# Four-bucket thermoreflectance: amplitude and shot-noise limit

**Statement.** One camera pixel views a surface whose temperature oscillates with period $T_0$. The photoelectron rate in the pixel is

$$s(t)=S_0+A\cos(\omega t+\varphi),\qquad \omega=\frac{2\pi}{T_0},\qquad 0\le A\le S_0 .$$

Four successive exposures, each a quarter period long, integrate this rate:

$$I_k=\int_{(k-1)T_0/4}^{kT_0/4}s(t)\,dt,\qquad k=1,2,3,4 .$$

Then

$$A=\frac{\pi}{\sqrt2\,T_0}\sqrt{(I_1-I_3)^2+(I_2-I_4)^2}. \tag{1}$$

If $N$ photoelectrons are detected in all four buckets together, and $C_{TR}$ is the relative thermoreflectance coefficient, the standard deviation of each temperature quadrature in the limit of small modulation is

$$\sigma_T=\frac{\pi}{2\,|C_{TR}|\sqrt N}. \tag{2}$$

**Premises.** The illumination is constant. Reflectance is linear in temperature over the swing. The exposures follow one another without gaps. Photoelectrons form a Poisson process with rate $s(t)$, and no other noise enters. The comments below take the statement phrase by phrase.

## Comments on the signal

**"A surface whose temperature oscillates with period $T_0$."** For a resistor heated by alternating current, $T_0$ is not the period of the current. Let the current be $i_0\cos\omega_d t$ and let the resistance $R_e$ be constant. The heating power is

$$i_0^2R_e\cos^2\omega_d t=\tfrac12 i_0^2R_e\,(1+\cos2\omega_d t).$$

Take heat flow to be linear with properties that do not change in time. The steady periodic response to this power is then a constant rise plus a sinusoid at the same frequency $2\omega_d$. Hence $\omega=2\omega_d$, and $T_0$ is half the current period. Each exposure lasts one eighth of a current period.

**"Relative thermoreflectance coefficient."** The word "relative" needs a reference reflectance. Let $\bar T$ be the temperature averaged over a period and $\bar R$ the reflectance at $\bar T$. The convention here is

$$R(T)=\bar R\,[1+C_{TR}(T-\bar T)],\qquad C_{TR}=\frac1{\bar R}\frac{dR}{dT}.$$

Write the oscillation as $T-\bar T=\Theta\cos(\omega t+\psi)$ with $\Theta\ge0$. Thus $\Theta$ is the peak amplitude, half the peak-to-peak swing. The rate is proportional to $R$, so

$$s(t)=S_0\,[1+C_{TR}\Theta\cos(\omega t+\psi)].$$

Comparison with the first formula gives the relative modulation

$$a\equiv\frac{A}{S_0}=|C_{TR}|\,\Theta .$$

For $C_{TR}>0$ the phases agree, $\varphi=\psi$. For $C_{TR}<0$ the minus sign is a half turn, $\varphi=\psi+\pi$. The steady part of the heating does not appear separately, because it is contained in $\bar T$ and $\bar R$.

**"Four successive exposures."** The first bucket follows from the integral of a cosine:

$$I_1=\frac{S_0T_0}{4}+\frac A\omega\left[\sin\left(\frac\pi2+\varphi\right)-\sin\varphi\right]
=\frac{S_0T_0}{4}+\frac{AT_0}{2\pi}(\cos\varphi-\sin\varphi).$$

Moving the exposure by a quarter period replaces $\varphi$ by $\varphi+\pi/2$. This turns $\cos\varphi$ into $-\sin\varphi$ and $\sin\varphi$ into $\cos\varphi$, so

$$I_2=\frac{S_0T_0}{4}-\frac{AT_0}{2\pi}(\cos\varphi+\sin\varphi).$$

A move by half a period reverses the oscillating part. Therefore

$$I_3=\frac{S_0T_0}{4}-\frac{AT_0}{2\pi}(\cos\varphi-\sin\varphi),\qquad
I_4=\frac{S_0T_0}{4}+\frac{AT_0}{2\pi}(\cos\varphi+\sin\varphi).$$

**Why opposite buckets are subtracted.** The constant parts cancel and the oscillating parts double:

$$I_1-I_3=\frac{AT_0}{\pi}(\cos\varphi-\sin\varphi),\qquad
I_2-I_4=-\frac{AT_0}{\pi}(\cos\varphi+\sin\varphi).$$

Either difference alone vanishes at certain phases. Their squares, however, add to a value free of $\varphi$, because $(\cos\varphi-\sin\varphi)^2+(\cos\varphi+\sin\varphi)^2=2$:

$$(I_1-I_3)^2+(I_2-I_4)^2=\frac{2A^2T_0^2}{\pi^2}.$$

Taking the positive root and solving for $A$ gives (1). The start of the first exposure may therefore be placed anywhere in the cycle without changing the amplitude.

**Where the phase went.** It is recovered by combining the same two differences linearly. Define the quadratures $X=a\cos\varphi$ and $Y=a\sin\varphi$. Subtracting and adding the differences gives

$$X=\frac{\pi}{2S_0T_0}(I_1-I_2-I_3+I_4),\qquad
Y=\frac{\pi}{2S_0T_0}(-I_1-I_2+I_3+I_4).$$

The signs in $X$ are those of $\cos\omega t$ in the four quarters, and the signs in $Y$ are those of $-\sin\omega t$. This matches the expansion $a\cos(\omega t+\varphi)=X\cos\omega t-Y\sin\omega t$. The four-bucket method is thus a lock-in measurement with two square reference waves.

**"Sinusoidal."** The premise matters because square references respond to harmonics. Add to the relative signal a term $b\cos(m\omega t+\chi)$ with integer $m\geq2$. For even $m$ the term repeats after half a period, so it contributes equally to opposite buckets and cancels in both differences. For $m=3$ the integrals over the first and second quarters, in the variable $x=\omega t$, are

$$-\frac{b}{3}(\cos\chi+\sin\chi),\qquad \frac{b}{3}(\cos\chi-\sin\chi),$$

and the third and fourth quarters carry the opposite values. Inserting them in the quadrature formulas shifts the results to

$$X-\frac b3\cos\chi,\qquad Y+\frac b3\sin\chi .$$

The point $(X,Y)$ is displaced by a distance $b/3$. By the triangle inequality the recovered $a$ is in error by at most $b/3$.

## Comments on the noise

**"$N$ photoelectrons in all four buckets together."** The exposures may be repeated over $M$ whole periods, with equal quarters added. Let $n_k$ be the accumulated count in bucket $k$, with expectation $MI_k$, and let

$$N=n_1+n_2+n_3+n_4 .$$

So $N$ counts the whole record; it is neither the count per bucket nor the count per period. The factor $M$ and the unknown $S_0$ drop out when counts are divided by $N$. The estimators are

$$\hat X=\frac{\pi}{2N}(n_1-n_2-n_3+n_4),\qquad
\hat Y=\frac{\pi}{2N}(-n_1-n_2+n_3+n_4),$$

and the amplitude follows from $\hat a^2=\hat X^2+\hat Y^2$:

$$\hat a=\frac{\pi}{\sqrt2\,N}\sqrt{(n_1-n_3)^2+(n_2-n_4)^2}. \tag{3}$$

This is (1) divided by $S_0$, with measured counts in place of expected ones.

**What shot noise means for a given $N$.** Counts of a Poisson process in separate time intervals are independent Poisson variables. Conditioned on their sum $N\ge1$, they are multinomial: each of the $N$ photoelectrons falls independently into bucket $k$ with probability

$$p_k=\frac{I_k}{S_0T_0}.$$

In the sum that forms $\hat X$, a photoelectron contributes $u=+1$ from buckets 1 and 4 and $u=-1$ from buckets 2 and 3. Its mean contribution is

$$\langle u\rangle=p_1-p_2-p_3+p_4=\frac{2X}{\pi}.$$

Consequently $\langle\hat X\rangle=X$, and the estimator is unbiased. Since $u^2=1$, the variance of one contribution is $1-4X^2/\pi^2$. The $N$ contributions are independent, so their variances add:

$$\operatorname{Var}\hat X=\left(\frac{\pi}{2N}\right)^2N\left(1-\frac{4X^2}{\pi^2}\right)
=\frac1N\left(\frac{\pi^2}{4}-X^2\right). \tag{4}$$

The same argument with the other set of signs gives

$$\operatorname{Var}\hat Y=\frac1N\left(\frac{\pi^2}{4}-Y^2\right).$$

**"In the limit of small modulation."** For $a\to0$ both variances tend to $\pi^2/(4N)$. The temperature quadratures are $\hat X/C_{TR}$ and $\hat Y/C_{TR}$, with $C_{TR}$ taken as known. Division by a constant divides the standard deviation by its magnitude, which gives (2).

At finite modulation (4) supplies a bound. Because $|X|\le a$ and $|Y|\le a$, the standard deviation of either temperature quadrature lies between

$$\sigma_T\sqrt{1-\frac{4a^2}{\pi^2}}\qquad\text{and}\qquad\sigma_T .$$

**Counted total or expected total.** A different normalisation removes even this small dependence on the signal. Suppose the expected total $\bar N=MS_0T_0$ is known independently and replaces $N$ in the estimator. The four counts are then independent Poisson variables whose variances equal their means. Every sign squares to one, so

$$\operatorname{Var}\hat X=\left(\frac{\pi}{2\bar N}\right)^2\sum_{k=1}^4MI_k=\frac{\pi^2}{4\bar N}$$

at any permitted modulation. The term $-X^2/N$ in (4) therefore belongs to the normalisation by the counted total.

**Are the two quadratures independent?** Their covariance answers a weaker question, and it suffices for the error estimates below. Let $v$ be the sign with which a photoelectron enters $\hat Y$. The product $uv$ is $-1$ in buckets 1 and 3 and $+1$ in buckets 2 and 4. The bucket integrals give $p_1+p_3=p_2+p_4=\tfrac12$, so $\langle uv\rangle=0$. Hence

$$\operatorname{Cov}(\hat X,\hat Y)=\frac{\pi^2}{4N}\left(0-\frac{2X}{\pi}\frac{2Y}{\pi}\right)=-\frac{XY}{N}.$$

This vanishes with the modulation. In that limit the noise has the same variance along every direction of the $(X,Y)$ plane.

**Why $\pi/2$ and not $\sqrt2$.** The factor contains the cost of coarse time resolution. Suppose the arrival time $t_i$ of every photoelectron were known, and each were weighted by a cosine instead of a sign:

$$\tilde X=\frac2N\sum_{i=1}^N\cos\omega t_i .$$

The arrival phase $x=\omega t$ has probability density $[1+a\cos(x+\varphi)]/(2\pi)$ over one cycle. One contribution $2\cos x$ then has mean $X$ and mean square $2$, because the integral of $\cos^2x\cos(x+\varphi)$ over a cycle is zero. Thus

$$\operatorname{Var}\tilde X=\frac{2-X^2}{N}.$$

For $a\to0$ the ratio of the four-bucket standard deviation to this one is $\pi/(2\sqrt2)$, or 1.11. The reciprocal, $2\sqrt2/\pi$, is the factor by which averaging over a quarter period reduces the amplitude of a sinusoid.

**"Per quadrature."** The amplitude has its own error. Let the noise be small compared with $a>0$ and expand to first order:

$$\delta\hat a=\cos\varphi\,\delta\hat X+\sin\varphi\,\delta\hat Y,\qquad
\delta\hat\varphi=\frac{-\sin\varphi\,\delta\hat X+\cos\varphi\,\delta\hat Y}{a}.$$

With the variances and covariance above,

$$\operatorname{Var}\hat a=\frac1N\left(\frac{\pi^2}{4}-a^2\right),\qquad
\operatorname{Var}\hat\varphi=\frac{\pi^2}{4Na^2}.$$

For small modulation the amplitude noise in temperature is therefore $\sigma_T$, with no extra factor $\sqrt2$ for the two quadratures. The phase noise in radians is $\sigma_T/\Theta$.

**A pixel with no oscillation still shows an amplitude.** The root in (3) cannot be negative, so noise does not average out of it. Since the quadratures are unbiased, the mean of their squares is the true square plus the variance:

$$\langle\hat a^2\rangle=a^2+\frac1N\left(\frac{\pi^2}{2}-a^2\right).$$

At $a=0$ the root-mean-square temperature amplitude is $\sqrt2\,\sigma_T$. Averaging the quadratures of $K$ independent records, each with the same $N$, before taking the root divides both variances by $K$. At $a=0$ the root-mean-square temperature amplitude is then $\sqrt2\,\sigma_T/\sqrt K$, where $\sigma_T$ belongs to a single record.

Compared with the true amplitude $\Theta$, the root-mean-square recovered amplitude is too large, most of all where the oscillation is weak. The figure shows both in units of the single-record $\sigma_T$, in the limit of small modulation, for one record and for $K=4$ records whose quadratures are averaged before the root is taken. Averaging halves the floor at $\Theta=0$, and both curves approach the true amplitude as $\Theta$ grows beyond the noise.

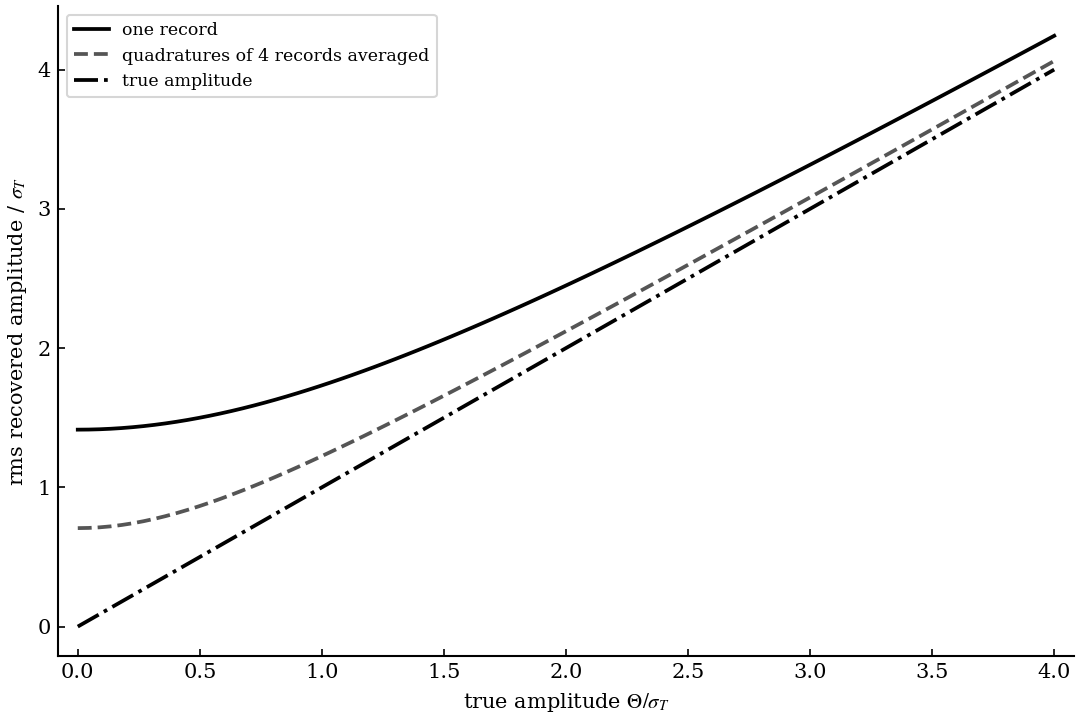

**Light that did not come from the surface.** Let a fraction $\beta<1$ of the mean rate $S_0$ be constant stray light. It contributes to $N$ but carries no modulation, so $a=(1-\beta)|C_{TR}|\Theta$. Converting $\hat X$ to temperature now requires division by $(1-\beta)C_{TR}$, and the noise becomes $\sigma_T/(1-\beta)$. Formula (2) is the case $\beta=0$.

**A free check on the record.** Four counts contain one combination that the derivation has not used:

$$Q=n_1-n_2+n_3-n_4 .$$

Its mean is $N(p_1+p_3-p_2-p_4)=0$. Each photoelectron enters with a sign whose square is one and whose mean is zero, so $\operatorname{Var}Q=N$. Under the premises, $Q$ has standard deviation $\sqrt N$ whatever the amplitude and phase.

## Numerical illustration: a silicon microresistor at 470 nm

**The model.** A silicon microresistor carries a sinusoidal current at 10 Hz and is imaged at 470 nm. The coefficient $C_{TR}$ is an assumed 2 × 10⁻⁴ K⁻¹, and the camera has an assumed quantum efficiency $\eta$ of 0.6. The temperatures obtained are those of this model. There is no stray light.

**Timing.** The temperature period is half the current period, $T_0$ = 50 ms, and each exposure lasts 12.5 ms. The first exposure starts at a maximum of the current. Equal quarters are added over 2000 temperature periods, a total of 100 s.

**Counts.** The made-up readings of one pixel are

| Bucket | Photoelectrons |
|---|---|
| 1 | 350312000 |
| 2 | 349915000 |
| 3 | 349698000 |
| 4 | 350077000 |

Their sum is $N$ = 1.40 × 10⁹. The check combination is $Q$ = 18000, smaller in magnitude than its standard deviation $\sqrt N$ = 3.74 × 10⁴.

**Amplitude.** The opposite differences are $n_1-n_3$ = 6.14 × 10⁵ and $n_2-n_4$ = −1.62 × 10⁵. Equation (3) gives a relative modulation $\hat a$ = 0.00101. Division by $C_{TR}$ gives the peak temperature amplitude

$\hat\Theta$ = 5.04 K.

**Phase.** The quadratures are $\hat X$ = 8.71 × 10⁻⁴ and $\hat Y$ = −5.07 × 10⁻⁴. Since $\hat X>0$, the phase is $\arctan(\hat Y/\hat X)$ = −30.2 degrees. The heating power peaks at the start of the first exposure and $C_{TR}$ is positive, so the negative phase means that the temperature lags the power.

**Noise.** Equation (2) gives

$\sigma_T$ = 0.210 K

per quadrature. The corresponding phase noise is 2.39 degrees. With the measured modulation inserted in the bound for finite $a$, the standard deviation falls below $\sigma_T$ by a fraction of at most 2.1 × 10⁻⁷.

**Light required.** A photon has energy $hc/\lambda$, and a fraction $\eta$ of the photons reaching the pixel is detected. The mean optical power on the pixel is therefore

$$P=\frac{N}{\eta\,MT_0}\,\frac{hc}{\lambda},$$

which is 9.86 × 10⁻¹² W.

**Time required.** At fixed power $N$ grows in proportion to the number of periods, and (2) makes $\sigma_T$ fall as its inverse square root. A target of 0.1 K per quadrature then needs $M(\sigma_T/\sigma_{\text{target}})^2$ periods, a recording time of 441 s.